Dear Clara,

Your power bipolar transistor heats itself, its collector current rises with temperature, and at second breakdown the steady characteristic turns back in voltage. At that turning point the Jacobian $J$ of the device equations is singular. The matrix of pseudo-arclength continuation is not. I prove this first, and then use a small electrothermal model to show how far the matrix stays from singularity as bias, ballast resistance and voltage unit vary.

## The result

Let $F(x,V)=0$ be the $n$ discretised equations for $n$ unknowns $x$, twice continuously differentiable, with all quantities made dimensionless. Write $J=F_x$ and $A=[\,J\;\;F_V\,]$, an $n\times(n+1)$ matrix. At the fold assume that $J$ has a one-dimensional null space, spanned by $\varphi$, and that $F_V$ is not in the range of $J$.

Suppose $A$ sends $(z,\zeta)$ to zero, so $Jz+\zeta F_V=0$. A nonzero $\zeta$ would put $F_V$ in the range of $J$. Hence $\zeta=0$ and $z$ is a multiple of $\varphi$. The null space of $A$ is therefore one-dimensional, and the unit tangent is $t=(\varphi,0)/\lVert\varphi\rVert$. Now append a row $c^T$:

$$M_c=\begin{pmatrix}J\;\;F_V\\ c^T\end{pmatrix}.$$

A null vector of $M_c$ must be $\alpha t$ with $\alpha\,c\cdot t=0$. So $M_c$ is nonsingular exactly when $c\cdot t\neq0$. For $c=t$ the product is 1, and the matrix, which I call $M$, is nonsingular.

In a continuation step the row is usually the tangent $t_0$ of the preceding point, and then $t_0\cdot t\ne0$ is a separate condition. The determinant is linear in its last row and vanishes for rows in the row space of $A$, so wherever $A$ has rank $n$

$$\det M_c=(c\cdot t)\,\det M .$$

Because $At=0$ and $t\cdot t=1$, the product $MM^T$ is block diagonal with blocks $AA^T$ and 1. The singular values of $M$ are thus those of $A$ together with 1, and $\lvert\det M\rvert=\sqrt{\det AA^T}$.

The step from $X_0=(x_0,V_0)$ solves $F=0$ together with $t_0\cdot(X-X_0)=s$. If a solution exists at which $t_0\cdot t\neq0$, Newton's method converges to it quadratically from every sufficiently close start. That is the sense in which it passes the fold regularly.

## A model of the transistor and its groups

Take one temperature $T$ for the whole device, a fixed base drive, and an emitter ballast resistance $R_E$:

$$I=I_0\exp\!\left(\frac{T-T_0}{\Theta}-\frac{R_EI}{V_s}\right),\qquad T-T_0=R_{th}VI .$$

Here $I_0$ is the current without heating or ballast, $\Theta$ the temperature rise that multiplies the current by $e$ without ballast, $R_{th}$ the thermal resistance and $V_s$ a constant voltage scale. I take these assumed values: $I_0=$ 0.05 A, $\Theta=$ 15 K, $R_{th}=$ 2 K/W, $R_E=$ 0.1 Ω and $V_s=$ 25 mV. All numbers below belong to this model.

The eight quantities $I,\,T-T_0,\,V,\,I_0,\,\Theta,\,R_{th},\,R_E,\,V_s$ contain three independent dimensions (current, voltage, temperature), which leaves five groups. Four are

$$y=\ln\frac{I}{I_0},\quad u=\frac{T-T_0}{\Theta},\quad v=\frac{V}{V_c},\quad r=\frac{R_EI_0}{V_s},\qquad V_c=\frac{\Theta}{R_{th}I_0}.$$

The fifth, $V_s/V_c$, drops out because $V$ enters through $R_{th}V$ and $V_s$ through $R_E/V_s$. The equations become

$$F_1=y+re^y-u=0,\qquad F_2=u-ve^y=0 .$$

With your parameters $V_c=$ 150 V and $r=$ 0.200.

Eliminating $u$ gives the whole characteristic, parametrised by $y$:

$$v=r+ye^{-y},\qquad u=y+re^y .$$

The Jacobian in $(y,u)$ is

$$J=\begin{pmatrix}1+re^y&-1\\-ve^y&1\end{pmatrix},\qquad \det J=1-y\ \text{ on the curve}.$$

The fold is at $y=1$, where $d^2v/dy^2=-1/e$, so the voltage has a maximum and the curve does turn. There $\varphi=(1,\,1+re)$. The left null vector is $(1,1)$, and its product with $F_v=(0,-e)$ is $-e$, not zero. Both premises of the result hold for every $r\ge0$.

## Where the fold lies

Restoring units,

$$V_*=\frac{\Theta}{eR_{th}I_0}+\frac{\Theta R_E}{R_{th}V_s}.$$

For small ballast the first term leads and the second is its correction; for large ballast the roles change. They are equal at $r=1/e$, that is, at $R_E=V_s/(eI_0)=$ 0.184 Ω. Read as a function of $I_0$, the fold voltage falls as $1/I_0$ at small current and levels off at the second term at large current. In both regimes it scales as $1/R_{th}$.

For your device $V_*=$ 85.2 V, the current there is $eI_0=$ 0.136 A, and the temperature rise is $\Theta(1+re)=$ 23.2 K.

Let $w=v-r$. Three regimes of bias follow from $w=ye^{-y}$.

- **Near $w=0$ on the low-current branch.** Here $y=w+w^2+\dots$, so $\det J=1-w-w^2-\dots$.
- **Near the fold.** Put $\delta=1-y$. Then $v_*-v=\dfrac{\delta^2}{2e}\left(1+\dfrac{2\delta}{3}+\dots\right)$. With $q=\sqrt{2e(v_*-v)}$ the low-current branch has $\det J=\delta=q-q^2/3+\dots$.
- **Far along the high-current branch.** Here $y=\ln(1/w)+\ln y$, and one iteration gives $y\simeq\ln(1/w)+\ln\ln(1/w)$. The voltage falls towards $v=r$, which is 30 V, while $\det J=1-y$ is negative and grows in size.

The leading forms $\det J=1$ and $\det J=q$ of the first two regimes meet at $w=1/(2e)$, or $V=$ 57.6 V.

The square root is what hurts a solver at fixed voltage. Adding the two rows of its Newton equations removes $u$ and leaves the scalar Newton iteration for $g(y)=y-we^y$. At $v=v_*$, with error $\eta=y-1$, this gives

$$\eta_{\rm new}=\eta-\frac{1+\eta-e^\eta}{1-e^\eta}=\frac{\eta}{2}+\frac{\eta^2}{12}+\dots$$

Near the fold each iteration halves the error instead of squaring it. For $w>1/e$ the maximum of $g$ is $-1-\ln w<0$, and there is no steady solution to find.

## The voltage unit is a parameter of the method

Arclength adds squares of changes in $y$, $u$ and voltage, so the voltage needs a unit $V_u$. Put $\beta=V_u/V_c$ and $p=v/\beta$, and measure length by $dy^2+du^2+dp^2$. The column for $p$ is $\beta F_v$. The cross product of the two rows of $A$ is

$$\bigl(\beta e^y,\ \beta e^y(1+re^y),\ 1-y\bigr),$$

which lies along the tangent. Its length is the determinant of the matrix with the local tangent as last row:

$$D=\det M=\sqrt{\beta^2e^{2y}\left[1+(1+re^y)^2\right]+(1-y)^2}.$$

It is positive everywhere on the curve. Write $\varepsilon=re$, $a=1+\varepsilon$ and $S=1+a^2$. At the fold

$$D_*=\beta e\sqrt S .$$

**Distance from the fold.** Expanding at fixed $\beta$ gives $D=D_*\left[1-(1+a\varepsilon/S)\,\delta+\dots\right]$. At fixed $\delta\ne0$ and $\beta\to0$,

$$D=\lvert\delta\rvert+\frac{\beta^2e^{2y}[1+(1+re^y)^2]}{2\lvert\delta\rvert}+\dots,$$

so the border then adds little to $\lvert\det J\rvert$. For small $\beta$ the leading forms cross at $\lvert\delta\rvert=D_*$. If you count voltage in units of 1 V, the crossover is at $\lvert\delta\rvert=$ 0.0333. By the leading square law this is 30.7 mV below $V_*$.

**Ballast.** For small $\varepsilon$, $D_*=\sqrt2\,\beta e(1+\varepsilon/2+\dots)$. For large $\varepsilon$, $D_*=\beta e(\varepsilon+1+\dots)$. The leading forms cross at $\varepsilon=\sqrt2$. Your value is $\varepsilon=$ 0.544, on the small side.

## Conditioning, and the best unit

A nonzero determinant does not yet tell you how errors are amplified. For that I use the condition number $C$, the ratio of largest to smallest singular value of $M$, with the equations scaled as written above. At the fold, with $h=(\beta e)^2$,

$$AA^T=\begin{pmatrix}S&-S\\-S&S+h\end{pmatrix},\qquad \lambda_\pm=\frac{2S+h\pm\sqrt{4S^2+h^2}}{2}.$$

The third eigenvalue of $MM^T$ is 1. Since $\lambda_+\ge2S\ge4$, the largest singular value is $\sqrt{\lambda_+}$. The smaller eigenvalue $\lambda_-$ grows with $h$ and reaches 1 when $(S-1)(S-1+h)=S^2$, that is, at

$$h_1=2+\frac1{a^2}.$$

Two regimes follow, with $\lambda_+\lambda_-=Sh$.

- **Small unit, $h\le h_1$.** $C=\lambda_+/\sqrt{Sh}=2\sqrt{S/h}\,\bigl(1+h/(4S)+\dots\bigr)$, so $C$ grows as $1/V_u$ when the unit shrinks.
- **Large unit, $h\ge h_1$.** $C=\sqrt{\lambda_+}=\sqrt h\,\bigl(1+S/(2h)+\dots\bigr)$, so $C$ grows as $V_u$.

In the first regime $C+1/C=(2S+h)/\sqrt{Sh}$, which falls with $h$ as long as $h<2S$. Since $h_1\le3<2S$, $C$ falls right up to $h_1$. Beyond it $\lambda_+$ rises. The crossover is therefore also the optimum:

$$\beta_{\rm opt}=\frac1e\sqrt{2+\frac1{(1+re)^2}},\qquad C_{\rm opt}=\sqrt{(1+a^2)\left(2+\frac1{a^2}\right)}.$$

For small ballast $\beta_{\rm opt}=(\sqrt3/e)(1-\varepsilon/3+\dots)$ and $C_{\rm opt}=\sqrt6\,(1+\varepsilon/6+\dots)$. For large ballast $\beta_{\rm opt}=(\sqrt2/e)\bigl(1+1/(4a^2)+\dots\bigr)$ and $C_{\rm opt}=\sqrt2\,a\bigl(1+3/(4a^2)+\dots\bigr)$. The leading forms of $C_{\rm opt}$ cross at $a=\sqrt3$. The best unit itself moves by no more than a factor $\sqrt{3/2}$ over all $r\ge0$.

The voltage unit $V_u$ is varied in the figure, which shows $C$ at the fold for ballast resistances of 0, 0.1 and 1 Ω, with $I_0=$ 0.05 A, $\Theta=$ 15 K, $R_{th}=$ 2 K/W and $V_s=$ 25 mV held fixed. Each curve falls to a sharp minimum, where the two regimes meet, and then rises. More ballast raises the minimum but hardly shifts it; the vertical line marks the best unit for your device, 85.8 V.

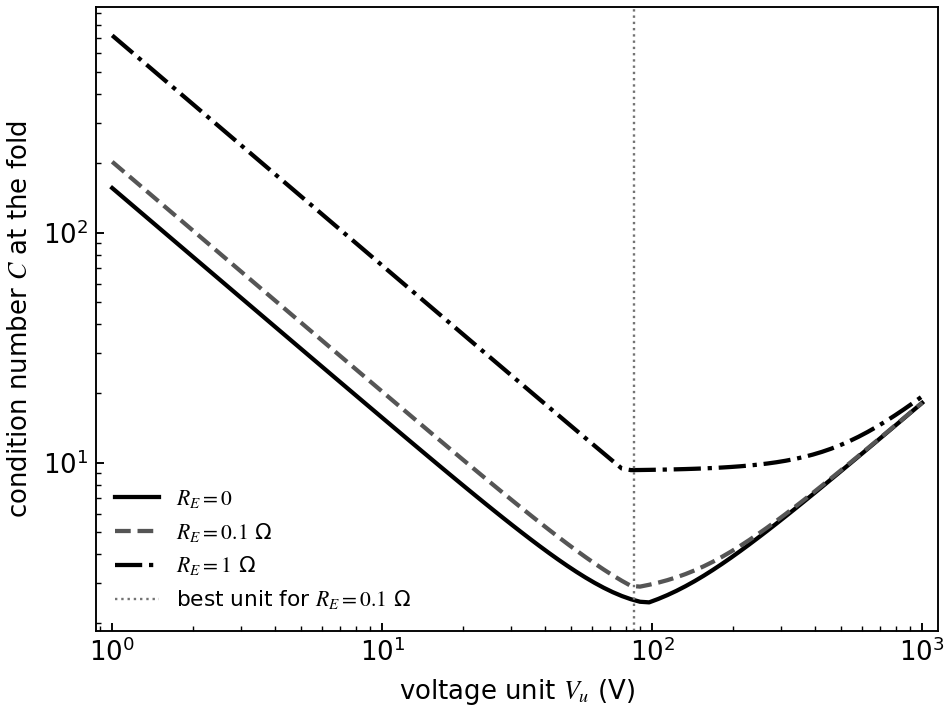

## How long a step may be

The curve $(y,u,p)$ has first derivative $(1,a,0)$ and second derivative $(0,\varepsilon,-1/(\beta e))$ with respect to $y$ at the fold. Its curvature is the length of their cross product over the cube of the first length:

$$\kappa=\sqrt{\frac{1}{hS^2}+\frac{\varepsilon^2}{S^3}} .$$

To leading order a step $s$ turns the tangent by the angle $\kappa s$. For small $\beta$ the radius is $1/\kappa=\beta eS\,\bigl(1-\varepsilon^2h/(2S)+\dots\bigr)$, so the permitted step shrinks with the voltage unit. For large $\beta$ and $r>0$ the curvature is $\kappa=\varepsilon S^{-3/2}\bigl(1+S/(2\varepsilon^2h)+\dots\bigr)$, set by the ballast. The leading forms cross at $\beta=\sqrt S/(e\varepsilon)$, which for your device is $V_u=$ 187 V.

| voltage unit $V_u$ (V) | $\beta$ | $C$ at the fold | $1/\kappa$ at the fold |
|---|---|---|---|
| 1 | 0.00667 | 203 | 0.0613 |
| 85.8 (optimum) | 0.572 | 2.86 | 4.78 |
| 1000 | 6.67 | 18.2 | 11.3 |

The old tangent sets another limit. Let the previous point lie at $y_0$ and the new one at $y$. Apart from positive factors,

$$t_0\cdot t\ \propto\ 1+(1+re^{y_0})(1+re^{y})+\frac{(1-y_0)(1-y)}{\beta^2}e^{-y_0-y}.$$

At $y=1$ the last term vanishes and the sum is positive, so in this model no earlier tangent makes the matrix singular at the fold itself. Past the fold the last term is negative. With $\delta_0=1-y_0$ and $\delta_1=y-1$ both small, the product vanishes at

$$\delta_0\delta_1=\beta^2e^2S=D_*^2 .$$

The same $D_*$ that measures the bordered determinant thus limits the step across the fold. A matrix that is regular at the fold can become singular just beyond it if the voltage unit is small and the step long.

## One step across your fold

Use the optimal unit, start on the curve at $y_0=$ 0.8, keep the tangent of that point as last row, and take an arclength step $s=$ 1. The predictor is $X_0+st_0$. The table lists $y$ and the residual $\sqrt{F_1^2+F_2^2}$.

| Newton corrections | $y$ | residual |
|---|---|---|
| 0 | 1.3668 | 0.342 |
| 1 | 1.3360 | 0.00794 |
| 2 | 1.3360 | 2.79 × 10⁻⁸ |

The residual after the second correction is below the square of the one before it. The solution lies beyond $y=1$, on the branch where current rises while voltage falls. Its voltage is 82.7 V, its current 0.190 A.

For your own runs this gives a concrete rule. Within the model, measure current logarithmically and temperature in units of $\Theta$, and take

$$V_u=\frac{\Theta}{eR_{th}I_0}\sqrt{2+\frac1{(1+eR_EI_0/V_s)^2}} .$$

Then factor the bordered matrix as a whole. Eliminating through $J^{-1}$ would need

$$J^{-1}F_v=-\frac{e^y}{1-y}\,(1,\;1+re^y)^T,$$

which diverges at the fold although the bordered system has a finite solution there.

Yours,

Henrik